\section{Kohn anomalies: scaling in one, two and three dimensions}

The static density response of free electrons is singular at wavevector $2k_F$, and the phonon frequencies inherit the singularity. Its form depends on dimension $d$, its rounding on temperature, and its position in the Brillouin zone on electron count.

\subsection{Conventions and dimensional analysis}

Take a parabolic band, $\varepsilon_k=\hbar^2k^2/2m$, with two spin states per orbital. $N$ is the density of states at $E_F$ for both spins, per unit $d$-dimensional volume. The response is $\chi_0=\delta n/\delta V$ with $V$ the potential energy, so $\chi_0<0$:
\begin{equation}
\chi_0(q)=2\,\mathcal P\!\!\int\!\frac{d^dk}{(2\pi)^d}\,\frac{f_k-f_{k+q}}{\varepsilon_k-\varepsilon_{k+q}} .
\label{chi}
\end{equation}
The inputs are $q$, $k_F$, $\hbar^2/m$ and $k_BT$. Dimensional analysis leaves two ratios:
\begin{equation}
-\chi_0=N\,F_d(x,t),\qquad x=\frac{q}{2k_F},\qquad t=\frac{k_BT}{E_F}.
\end{equation}
We write $F_d(x)$ for $F_d(x,0)$.

\subsection{The three functions at zero temperature}

Substituting $k\to-k-q$ in the second term of \eqref{chi} makes it equal to the first. With $u=-k_\parallel/k_F$, the component along $q$, the energy difference is $\varepsilon_{k+q}-\varepsilon_k=4E_Fx(x-u)$. Integrating over the perpendicular components leaves the cross-section $A_d(u)$ of the unit Fermi sphere, whose volume is $V_d$:
\begin{equation}
F_d(x)=\frac{1}{d\,V_d\,x}\,\mathcal P\!\!\int_{-1}^{1}\frac{A_d(u)}{x-u}\,du,
\qquad A_d=1,\;2\sqrt{1-u^2},\;\pi(1-u^2).
\label{proj}
\end{equation}
Here $V_d=2,\pi,4\pi/3$. The 1D integral is a logarithm. In 3D, write $1-u^2=(1-x^2)+(x-u)(x+u)$. In 2D, the integral of $\sqrt{1-u^2}/(x-u)$ is $\pi(x-\sqrt{x^2-1})$ for $x>1$. For $x<1$ the principal value averages the continuations from above and below the real axis, the imaginary roots cancel, and $\pi x$ remains. Hence
\begin{align}
F_1&=\frac1{2x}\ln\left|\frac{1+x}{1-x}\right|,\\
F_2&=1-\theta(x-1)\sqrt{1-1/x^2},\\
F_3&=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|.
\end{align}

\subsection{Small, large and critical wavevector}

For $x\ll1$, expanding the logarithms gives
\begin{equation}
F_1=1+\frac{x^2}{3}+\dots,\qquad F_2=1,\qquad F_3=1-\frac{x^2}{3}+\dots
\end{equation}
For $x\gg1$, expand $1/(x-u)$ in \eqref{proj}. The mean of $u^2$ over the unit sphere is $1/(d+2)$, so
\begin{equation}
F_d=\frac{1}{d\,x^2}\left[1+\frac{1}{(d+2)x^2}+\dots\right].
\end{equation}
The leading forms $1$ and $1/(dx^2)$ cross at $x=1/\sqrt d$, that is, at $q=2k_F/\sqrt d$.

Near the critical wavevector put $\delta=x-1$, $|\delta|\ll1$. To leading order
\begin{align}
F_1&\simeq\tfrac12\ln(2/|\delta|),\\
F_2&\simeq1-\theta(\delta)\sqrt{2\delta},\\
F_3&\simeq\tfrac12-\tfrac{\delta}{2}\ln(2/|\delta|).
\label{edge}
\end{align}
The value diverges in 1D. In 2D the value is finite and the slope diverges on the upper side. In 3D the slope diverges logarithmically on both sides.

As $\delta$ falls towards zero from above, the 1D curve keeps rising, by nearly equal steps per decade once $\delta\ll1$, while the 2D and 3D curves level off at 1 and 1/2. The curves are the full functions $F_d(1+\delta)$ at $T=0$, with $\delta$ on a logarithmic scale.

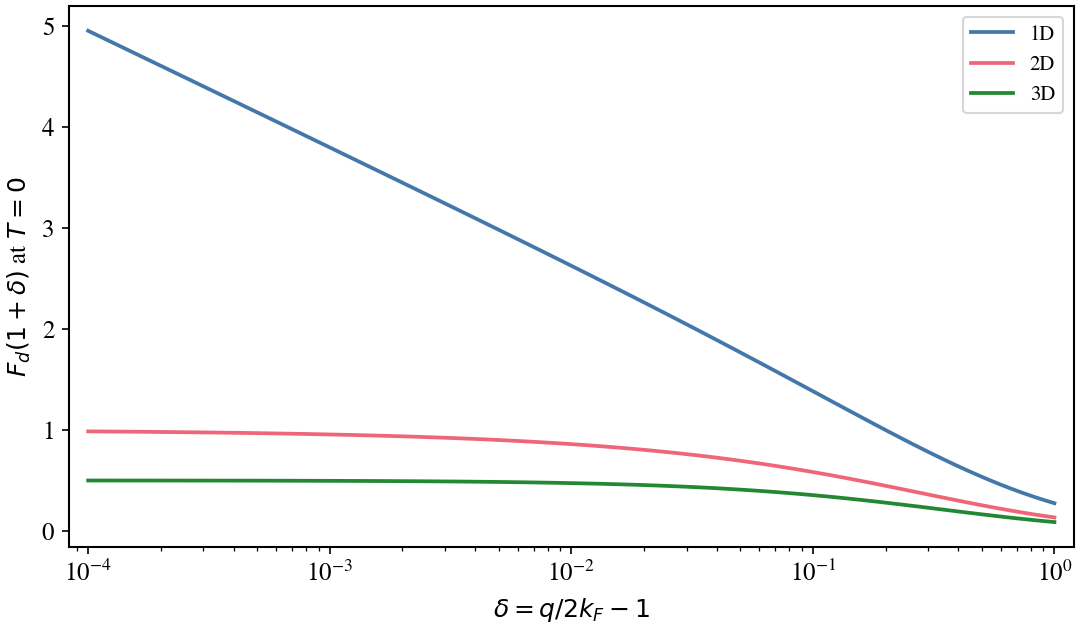

\subsection{Temperature rounds the singularity}

$\chi_0$ is linear in $f$, and a Fermi function is a superposition of sharp steps with weight $-\partial f/\partial E$. For $t\ll1$ the shift of the chemical potential is at most of order $t^2E_F$, so set $\mu=E_F$. With $y=(E-E_F)/k_BT$ and $\kappa_y=\sqrt{1+ty}$,
\begin{equation}
F_d(x,t)\simeq\int\frac{dy}{4\cosh^2(y/2)}\;\kappa_y^{\,d-2}\,F_d(x/\kappa_y).
\end{equation}
At $x=1$ each step sits at $\delta\simeq-ty/2$. The weighted mean of $\ln|y|$ is $\ln(\pi/2)-\gamma$, with $\gamma$ Euler's constant. Therefore
\begin{align}
F_1(1,t)&\simeq\tfrac12\Lambda,\qquad \Lambda=\ln\frac{8e^{\gamma}}{\pi t},\\
F_2(1,t)&\simeq1-C\sqrt t,\qquad C=\Gamma(\tfrac32)(1-\sqrt2)\,\zeta(\tfrac12),\\
\partial_xF_3(1,t)&\simeq\tfrac12(1-\Lambda).
\label{thermal}
\end{align}
Here $\zeta(\tfrac12)$ is the Riemann zeta function, and $C=$ 0.536. Equating the zero-temperature logarithm $\ln(2/|\delta|)$ to $\Lambda$ gives the crossover between sharp and rounded behaviour in 1D and 3D:
\begin{equation}
\delta_T=\frac{\pi e^{-\gamma}}{4}\,t .
\label{width}
\end{equation}
In 2D, equating $\sqrt{2\delta}$ to $C\sqrt t$ gives $\delta=C^2t/2$, again linear in $t$.

The opposite limit is a classical gas. At $q=0$ and fixed density, $F_3=N^{-1}\partial n/\partial\mu$. The Sommerfeld and fugacity expansions give
\begin{equation}
F_3(0,t)\simeq
\begin{cases}
1-\pi^2t^2/12, & t\ll1,\\[2pt]
\dfrac{2}{3t}\left[1-\dfrac{\sqrt2}{3\sqrt\pi}\,t^{-3/2}\right], & t\gg1.
\end{cases}
\end{equation}
The leading terms cross at $t=2/3$.

\subsection{From response to phonon}

In DFPT the electrons also respond to the Hartree and exchange-correlation potential they induce. For a uniform gas with kernel $K(q)$,
\begin{equation}
\chi=\frac{\chi_0}{1-K\chi_0},\qquad \frac{d\chi}{d\chi_0}=\frac{1}{(1-K\chi_0)^2}.
\label{screen}
\end{equation}
Consider one critical wavevector, with $K$ and the electron--ion coupling smooth there. Let $s=KN\ge0$, let $\lambda>0$ be the dimensionless coupling, and let $\Omega$ be the frequency without this electronic term:
\begin{equation}
\omega^2=\Omega^2\left[1-\frac{\lambda F_d}{1+sF_d}\right].
\end{equation}
For $sF_d\ll1$ the fraction is $\lambda(F_d-sF_d^2)$. For $sF_d\gg1$ it is $(\lambda/s)(1-1/(sF_d))$. The crossover is $F_d=1/s$.

\textbf{1D.} If $\lambda<s$, $\omega^2$ stays positive and tends to $\Omega^2(1-\lambda/s)$ at $2k_F$. If $\lambda>s$, it vanishes when $F_1=1/(\lambda-s)$. For $\lambda-s\ll1$ this gives
\begin{equation}
|\delta_c|=2e^{-2/(\lambda-s)}\;(T=0),\qquad
k_BT_c=\frac{8e^\gamma}{\pi}E_F\,e^{-2/(\lambda-s)}\;(x=1).
\end{equation}
Inside $|\delta_c|$, or below $T_c$ at $x=1$, the undistorted lattice is unstable in this model.

\textbf{2D and 3D.} Equations \eqref{edge} and \eqref{screen} give the singular parts
\begin{align}
\text{2D:}\quad \delta\omega^2&=\frac{\lambda\Omega^2}{(1+s)^2}\,\theta(\delta)\sqrt{2\delta},\\
\text{3D:}\quad \delta\omega^2&=\frac{\lambda\Omega^2}{(1+s/2)^2}\,\frac{\delta}{2}\ln\frac{2}{|\delta|}.
\end{align}
Where $\omega\neq0$, $\delta\omega=\delta\omega^2/2\omega$ has the same form. Screening reduces the amplitude and leaves the exponent and the logarithm unchanged.

\subsection{Where the anomalies lie in fcc Pb}

Model Pb as a free-electron metal with an assumed 4 free electrons per atom and an assumed cubic lattice parameter $a=$ 5 \AA. The ions act through a weak, local, isotropic potential, treated to second order. Each reciprocal lattice vector $\mathbf G$ then contributes a term in $\chi(|\mathbf Q|)$, $\mathbf Q=\mathbf q+\mathbf G$, and anomalies sit at $|\mathbf Q|=2k_F$. With four atoms per cubic cell,
\begin{equation}
\kappa\equiv\frac{2k_F}{2\pi/a}=\left(\frac{12Z}{\pi}\right)^{1/3}.
\end{equation}
The lattice parameter has cancelled. Here $\kappa=$ 2.481.

In units of $2\pi/a$, $\mathbf G=(h,k,l)$ has indices all even or all odd.

\textbf{[100].} With $\mathbf q=(\zeta,0,0)$, $0<\zeta\le1$, the condition is $(\zeta+h)^2=\kappa^2-k^2-l^2$. The allowed values of $k^2+l^2$ below $\kappa^2$ are 0 and 4 ($h$ even) and 2 ($h$ odd). Each yields one solution in the zone.

\textbf{[111].} With $\mathbf q=\zeta(1,1,1)$, $0<\zeta\le\frac12$, let $g=h+k+l$. The condition is $(3\zeta+g)^2=3(\kappa^2-G_\perp^2)$. The values of $G_\perp^2$ below $\kappa^2$ are 0, with $g$ a multiple of 3, and $8/3$, with $g$ any other integer. The first yields one solution, the second two.

For longitudinal modes, which symmetry decouples on both axes, let $c=\mathbf Q\cdot\hat{\mathbf q}/|\mathbf Q|$ and let $\nu$ be the number of equivalent $\mathbf G$. The coupling carries $(\mathbf Q\cdot\hat{\mathbf q})^2\propto c^2$, and moving along the branch changes $x$ by $\delta=c\,\delta q/2k_F$. The singular slope of $\omega^2$ therefore scales as $\nu c^3$. The remaining factors are common to all six anomalies, since all have $|\mathbf Q|=2k_F$.

\begin{tabular}{llcccc}
axis & $\mathbf G$ (one of $\nu$) & $\nu$ & $\zeta$ & $c$ & $\nu c^3$\\ \hline
[100] & $(2,0,0)$ & 1 & 0.481 & 1 & 1\\
{}[100] & $(-2,2,0)$ & 4 & 0.531 & -0.592 & -0.83\\
{}[100] & $(-3,1,1)$ & 4 & 0.961 & -0.822 & -2.22\\
{}[111] & $(-2,-2,0)$ & 3 & 0.255 & -0.753 & -1.28\\
{}[111] & $(2,0,0)$ & 3 & 0.412 & 0.753 & 1.28\\
{}[111] & $(1,1,1)$ & 1 & 0.433 & 1 & 1
\end{tabular}

At $T=0$ the slope $d\omega/dq$ tends to $+\infty$ where $c>0$ and to $-\infty$ where $c<0$.

\subsection{How sharp and how strong}

The model has $E_F=$ 9.26 eV. At 300 K, $t=$ 0.00279 and $\delta_T=$ 0.00123. At this $t$, equations \eqref{thermal} give $F_1=$ 3.70, $F_2=$ 0.972 and $\partial_xF_3=$ −3.20 at $x=1$.

A calculation with Fermi--Dirac smearing $\sigma$ obeys the same formulas with $k_BT\to\sigma$. Call two anomalies separated by $\Delta q$ resolved if their half-widths $2k_F\delta_T/|c|$ add up to less than $\Delta q$. Then \eqref{width} requires
\begin{equation}
\sigma<\frac{4e^\gamma}{\pi}\,E_F\,\frac{\Delta q}{2k_F\,(1/|c_1|+1/|c_2|)} .
\end{equation}
The close pair on [100] needs $\sigma<$ 0.157 eV, and the close pair on [111] needs $\sigma<$ 0.130 eV.

For the strength, let $W$ be the screened ionic form factor at $2k_F$: the Fourier integral of the ionic potential divided by the atomic volume $\Omega_c$ and by $1-K\chi_0$. The squared-frequency scale of the anomaly is
\begin{equation}
B=\frac{N\Omega_cW^2(2k_F)^2}{M}=\frac{12Zm}{M}\,\frac{W^2}{\hbar^2},
\end{equation}
because $N\Omega_c=3Z/2E_F$. Near an anomaly $\delta\omega^2=-\nu c^2B\,\delta F_3$. By \eqref{thermal}, cooling by a factor of ten adds $\ln10$ to $\Lambda$, so the slope at the centre changes by
\begin{equation}
\Delta\!\left(\frac{d\omega}{dq}\right)=\nu c^3\,\frac{B\ln10}{8k_F\,\omega_0}.
\end{equation}
Here $\omega_0$ is the frequency at the anomaly, and smooth, temperature-independent background terms have dropped out.

Take $M=$ 207.2 amu and an assumed $W=$ 0.5 eV, which gives $\hbar\sqrt B=$ 5.64 meV. For $\omega_0$ assume springs between neighbouring lattice planes a distance $b$ apart: $\omega_0=(2v/b)\sin(qb/2)$, with $b=a/2$ on [100] and $a/\sqrt3$ on [111]. The sound velocities follow from $\rho v^2=C_{11}$ and $\rho v^2=(C_{11}+2C_{12}+4C_{44})/3$. The room-temperature constants are $C_{11}=$ 49.66, $C_{12}=$ 42.31 and $C_{44}=$ 14.98 GPa (compiled values, Blaschke), and the density is the model's, $\rho=4M/a^3$. This gives $v=$ 2120 m/s on [100] and 2420 m/s on [111].

\begin{tabular}{lccc}
axis & $\zeta$ & $\hbar\omega_0$ (meV) & slope change per decade of cooling (m/s)\\ \hline
[100] & 0.481 & 7.67 & 116\\
{}[100] & 0.531 & 8.29 & −89.2\\
{}[100] & 0.961 & 11.2 & −177\\
{}[111] & 0.255 & 7.93 & −144\\
{}[111] & 0.412 & 10.6 & 107\\
{}[111] & 0.433 & 10.8 & 82.4
\end{tabular}

These slopes belong to the model and scale as $W^2$. For the [100] anomaly nearest the zone boundary, a slope change equal to the sound velocity takes 12.0 decades of cooling. 